Dear Marta,

A Drude time read from the phase of an ac conductivity depends on the frequency at which you read it, unless every carrier that contributes has the same relaxation time. For acoustic phonon scattering in a parabolic band with few carriers, that time falls by the factor 3/4 between low and high frequency. The eight problems below derive this from the Boltzmann equation and end with a model of germanium.

Conventions. The carrier charge is q, the field is the real part of F exp(iωt), and ω is positive unless a limit is taken. E is the energy above the band edge. The band is spherical, with E rising with |k|, so the velocity v(E) is parallel to k. The density of states g(E) counts both spins, per volume and energy. f₀(E) is the Fermi function at temperature T, and a prime on it means d/dE. The sample is homogeneous, and all results are of first order in F.

PROBLEM 1. The first-order expansion

Scattering is elastic and leads with equal probability to every direction at the same energy, at the total rate 1/τ(E). Find the response of the distribution to the field.

Solution. Elastic scattering has equal forward and backward rates, so the exclusion factors combine to f′(1 − f) − f(1 − f′) = f′ − f, where f′ here belongs to the other state. The collision term is therefore (⟨f⟩ − f)/τ(E), where ⟨f⟩ is the average of f over directions at energy E.

Write f = f₀ + δf. To first order in F, the Boltzmann equation reads

∂δf/∂t + qFv cosθ (df₀/dE) exp(iωt) = (⟨δf⟩ − δf)/τ,

with θ the angle between k and the field, and the real part understood. The product of F and δf is of second order and drops out.

Expand δf in spherical harmonics. The drive contains cosθ alone, and the collision term does not mix harmonics. An undriven harmonic with l ≥ 1 obeys (iω + 1/τ)a = 0, and the isotropic one obeys iωa = 0. All of these vanish for ω > 0. What remains is δf = f₁(E) cosθ exp(iωt), with

(iω + 1/τ) f₁ = qFv (−df₀/dE),

f₁ = qFv τ/(1 + iωτ) (−df₀/dE).

At this order in the field, cutting the expansion after cosθ therefore loses nothing. The dc result is the limit ω → 0.

PROBLEM 2. The conductivity

Find σ(ω) from f₁.

Solution. The equilibrium part carries no current. The velocity component along the field is v cosθ, so the current amplitude is

J = q ∫ g v f₁ ⟨cos²θ⟩ dE = (q/3) ∫ g v f₁ dE,

because the average of cos²θ over the sphere is 1/3. Inserting f₁ and dividing by F gives

σ(ω) = (q²/3) ∫ g v² τ/(1 + iωτ) (−df₀/dE) dE.

The charge enters squared, so electrons and holes give the same sign. With exp(iωt) the imaginary part is negative: the current lags behind the field.

PROBLEM 3. The total weight

Write σ as an average over relaxation rates, and find its prefactor for a parabolic band of mass m and carrier density n.

Solution. Let γ(E) = 1/τ(E), and define

S = (q²/3) ∫ g v² (−df₀/dE) dE,

⟨A⟩ = ∫ g v² A (−df₀/dE) dE / ∫ g v² (−df₀/dE) dE.

From here on, angle brackets mean this energy average. Since τ/(1 + iωτ) = 1/(γ + iω),

σ(ω) = S ⟨1/(γ + iω)⟩.

In a parabolic band g is proportional to √E and v² = 2E/m. Hence g v²/3 is proportional to E^(3/2), and its derivative is

d(g v²/3)/dE = g/m.

Integrate S by parts. The boundary terms vanish, at E = 0 because g v² does and at large E because f₀ does. This leaves

S = (q²/m) ∫ g f₀ dE = nq²/m.

The step used no property of f₀ beyond its decay, so it covers degenerate and nondegenerate carriers alike.

PROBLEM 4. When is this a Drude conductivity?

The Drude form is σ = A/(1 + iωτ_D), with constants A and τ_D > 0. Let T > 0, let S be finite, and let τ be positive and finite inside the band. Show that σ has this form at all frequencies if and only if τ is the same at all energies where g v² > 0, apart from a set of measure zero.

Solution. If τ is constant, it leaves the average and σ = Sτ/(1 + iωτ), which is the Drude form.

For the converse, multiply σ by iω and let ω grow. The quantity iω/(γ + iω) tends to 1 and its modulus never exceeds 1, so iωσ → S by dominated convergence. The Drude form gives iωσ → A/τ_D. Hence A = Sτ_D, and with Γ = 1/τ_D and h = 1/(γ + iω) the assumption becomes

⟨h⟩ = 1/(Γ + iω).

Now h = (γ − iω)/(γ² + ω²), so −Im h/ω = 1/(γ² + ω²) = |h|². Applying −Im/ω to both sides of the assumption gives

⟨|h|²⟩ = 1/(Γ² + ω²) = |⟨h⟩|².

The variance ⟨|h − ⟨h⟩|²⟩ = ⟨|h|²⟩ − |⟨h⟩|² is thus zero. For T > 0 the factor −df₀/dE is positive at every energy, so the weight is positive wherever g v² is. There h must be constant, and with it τ.

The condition T > 0 matters. As T → 0 with the chemical potential μ inside the band, −df₀/dE contracts to a delta function at μ. For continuous g, v and τ the average then keeps the single value τ(μ), and σ becomes a Drude form even if τ varies with energy.

PROBLEM 5. The acoustic phonon time

Longitudinal acoustic phonons shift the band edge by D times the local dilation. Their frequency is ω_Q = sQ, the mass density is ρ, and c_L = ρs² is the longitudinal modulus. Assume that ħω_Q is small compared with both kT and the carrier energy. Find τ(E) for the parabolic band.

Solution. In a volume V, the squared matrix element for absorption is D²Q² ħN/(2ρVω_Q), where N is the phonon occupation. Emission has N + 1 in place of N. For ħω_Q ≪ kT the sum 2N + 1 becomes 2kT/(ħω_Q), so the two processes together give

D²Q² kT/(ρVω_Q²) = D² kT/(V c_L).

The phonon wave number Q has cancelled. All directions are equally likely, and dropping ħω_Q from the energy balance makes the process elastic, so the premises of Problem 1 are met.

Scattering preserves spin, so the density of final states is Vg/2. The golden rule gives

1/τ = (2π/ħ) (D² kT/c_L) (g/2) = π D² kT g(E)/(ħ c_L).

With g = (2m)^(3/2) √E/(2π²ħ³) this becomes

τ(E) = τ_T (E/kT)^(−1/2),

1/τ_T = √2 m^(3/2) D² (kT)^(3/2)/(π ħ⁴ c_L).

Here τ_T is the relaxation time at E = kT. Faster carriers find more final states and relax sooner.

PROBLEM 6. The spectrum in closed form

Evaluate σ(ω) for this τ(E) and nondegenerate carriers.

Solution. Nondegenerate means that f₀ is proportional to exp(−E/kT). With x = E/kT, the weight of Problem 3 is x^(3/2) e^(−x), whose integral is 3√π/4. The rate is γ = √x/τ_T. Setting a = ωτ_T,

σ = (nq²τ_T/m) (4/(3√π)) ∫₀^∞ x^(3/2) e^(−x)/(√x + ia) dx.

At a = 0 the integral equals 1, and so

σ₀ = nq²⟨τ⟩/m, with ⟨τ⟩ = 4τ_T/(3√π).

For a > 0, multiply numerator and denominator by √x − ia. Then σ = σ₀ [R(a) − iX(a)], with

R = ∫₀^∞ x² e^(−x)/(x + a²) dx,
X = a ∫₀^∞ x^(3/2) e^(−x)/(x + a²) dx.

Polynomial division splits the fractions:

x²/(x + a²) = x − a² + a⁴/(x + a²),
x^(3/2)/(x + a²) = √x − a²/√x + a⁴/[√x (x + a²)].

The last terms lead to two standard integrals:

∫₀^∞ e^(−x)/(x + a²) dx = exp(a²) E₁(a²), where E₁(z) = ∫_z^∞ e^(−t)/t dt,
∫₀^∞ e^(−x)/[√x (x + a²)] dx = (π/a) exp(a²) erfc(a).

The result is

R(a) = 1 − a² + a⁴ exp(a²) E₁(a²),
X(a) = a [√π/2 − √π a² + π a³ exp(a²) erfc(a)].

PROBLEM 7. The time you read from the phase

For a Drude conductivity, −Im σ/(ω Re σ) equals τ_D. Call this same ratio τ_φ(ω) for any σ. How does it depend on frequency, and what are its limits in the acoustic case?

Solution. Let w = 1/(γ² + ω²). Problem 3 gives Re σ = S⟨γw⟩ and Im σ = −ωS⟨w⟩, so

1/τ_φ = ⟨γw⟩/⟨w⟩.

This is a mean of γ with the extra weight w. Since dw/d(ω²) = −w²,

d(1/τ_φ)/d(ω²) = −[⟨γw²⟩/⟨w⟩ − ⟨γw⟩⟨w²⟩/⟨w⟩²].

The bracket is the covariance of γ and w under that extra weight. As w falls when γ rises, the covariance is negative unless γ is constant. Hence 1/τ_φ rises with frequency, and τ_φ falls.

For ω → 0, w tends to τ² and τ_φ → ⟨τ²⟩/⟨τ⟩. For ω → ∞, ω²w tends to 1 and τ_φ → 1/⟨γ⟩. The acoustic averages, with the weight of Problem 6, are

⟨τ²⟩ = 2τ_T²/3,
⟨γ⟩ = 8/(3√π τ_T).

The limits follow:

low frequency: τ_φ = (√π/2) τ_T = (3π/8) ⟨τ⟩,
high frequency: τ_φ = (3√π/8) τ_T = (9π/32) ⟨τ⟩.

Their ratio, high to low, is 3/4. The mass, the deformation potential, the modulus, the temperature and the density have all cancelled.

The dc mobility is |q|⟨τ⟩/m. A mobility computed as |q|τ_φ/m is therefore 1.18 times the dc value at low frequency and 0.884 times at high frequency. Because τ_φ falls continuously from one limit to the other, it equals ⟨τ⟩ at one frequency and no other. Solving X(a)/(aR(a)) = 4/(3√π) places that frequency at ωτ_T = 1.19.

ωτ_T runs along the logarithmic axis of the plot, and the curve shows τ_φ/⟨τ⟩ for nondegenerate carriers in a parabolic band with acoustic phonon scattering; no other parameter enters. The fall from the low-frequency limit to the high-frequency limit is gradual and extends over more than a decade in frequency. The curve crosses the line τ_φ = ⟨τ⟩ once, between the two limits.

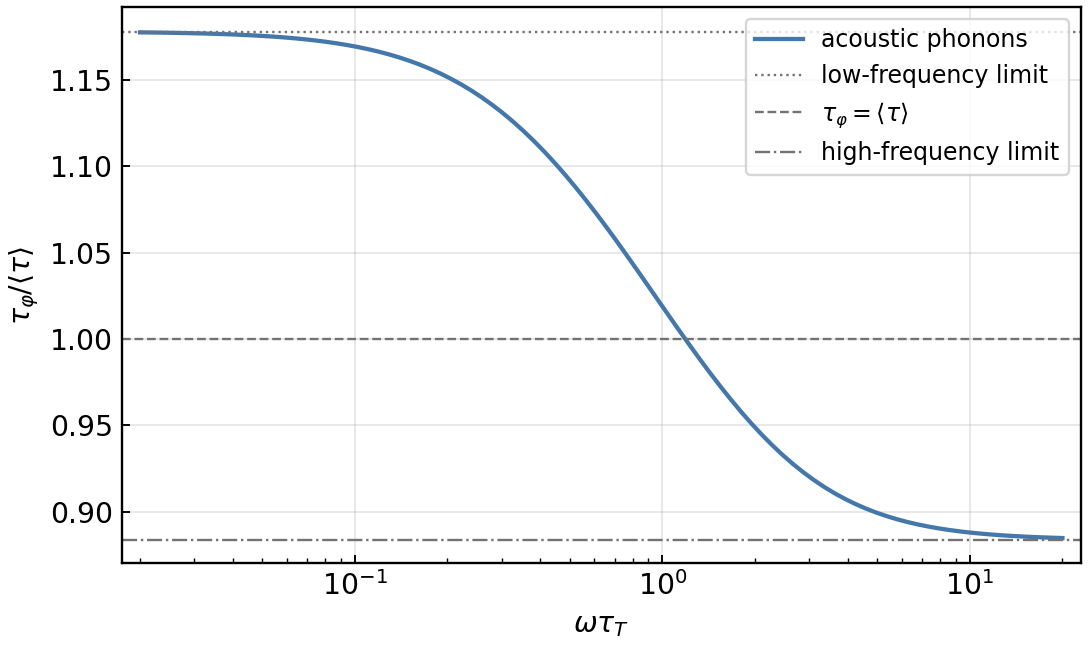

PROBLEM 8. Germanium limited by acoustic phonons

Apply the results at 300 K to a model of germanium with 10¹⁵ carriers per cm³. Take one spherical parabolic band with an assumed mass of 0.2 electron masses and an assumed deformation potential D of 10 eV. Find the conductivity at 0.05, 0.2 and 1 THz, and check what an energy grid makes of it.

Solution. The elastic constants are C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa (compiled values, M. Råsander 2015, temperature not stated). The model uses them unchanged at 300 K.

A longitudinal strain along the unit vector n has the modulus

C₁₁(n_x⁴ + n_y⁴ + n_z⁴) + (2C₁₂ + 4C₄₄)(n_x²n_y² + n_y²n_z² + n_z²n_x²).

The average of n_x⁴ over the sphere is 1/5, and that of n_x²n_y² is 1/15. The model takes the directional average as its isotropic modulus:

c_L = (3C₁₁ + 2C₁₂ + 4C₄₄)/5 = 150 GPa.

Problem 5 then gives τ_T = 0.776 ps, and Problem 6 gives ⟨τ⟩ = 0.583 ps. The dc mobility of the model is 5130 cm²/(V s), and σ₀ = 82.2 S/m.

The nondegenerate form requires exp(μ/kT) = n/N_c to be small, where N_c = 2[mkT/(2πħ²)]^(3/2). Here the ratio is 4.5 × 10⁻⁴, which is below 1/100.

With ω = 2πf, the closed forms give:

f = 0.05 THz: ωτ_T = 0.244, Re σ/σ₀ = 0.949, −Im σ/σ₀ = 0.199, τ_φ = 0.667 ps
f = 0.2 THz: ωτ_T = 0.975, Re σ/σ₀ = 0.607, −Im σ/σ₀ = 0.455, τ_φ = 0.596 ps
f = 1 THz: ωτ_T = 4.87, Re σ/σ₀ = 0.0751, −Im σ/σ₀ = 0.248, τ_φ = 0.525 ps

Compare this with the Drude curve that has the same σ₀ and the same S. Its time is ⟨τ⟩, and its real part is σ₀/[1 + (ω⟨τ⟩)²]. In units of σ₀ it gives 0.650 at 0.2 THz, above the model's value, and 0.0693 at 1 THz, below it. No single choice of τ_D removes the mismatch at all frequencies, by Problem 4.

Now the energy grid. Scattering is elastic, so the equation for f₁ in Problem 1 holds separately at each energy node, and the discretised conductivity is a finite sum of Drude terms. Put the nodes at E_j = kT y_j², with y_j = (j + 1/2)/4 and j = 0 to 23. The substitution x = y² and the midpoint rule turn the integral for R into

R ≈ (1/4) Σ_j 2y_j⁵ exp(−y_j²)/(y_j² + a²).

At 0.2 THz the relative deviation of this sum from the closed form is 3.8 × 10⁻⁶. The 24 nodes thus reproduce the departure from the Drude curve, which at this frequency is 0.071 in the same relative measure.

For your phase data, the condition of Problem 7 corresponds in this model to f = 0.243 THz. At that frequency |q|τ_φ/m equals the dc mobility. Below it the phase gives too large a mobility, and above it too small a one.

Henrik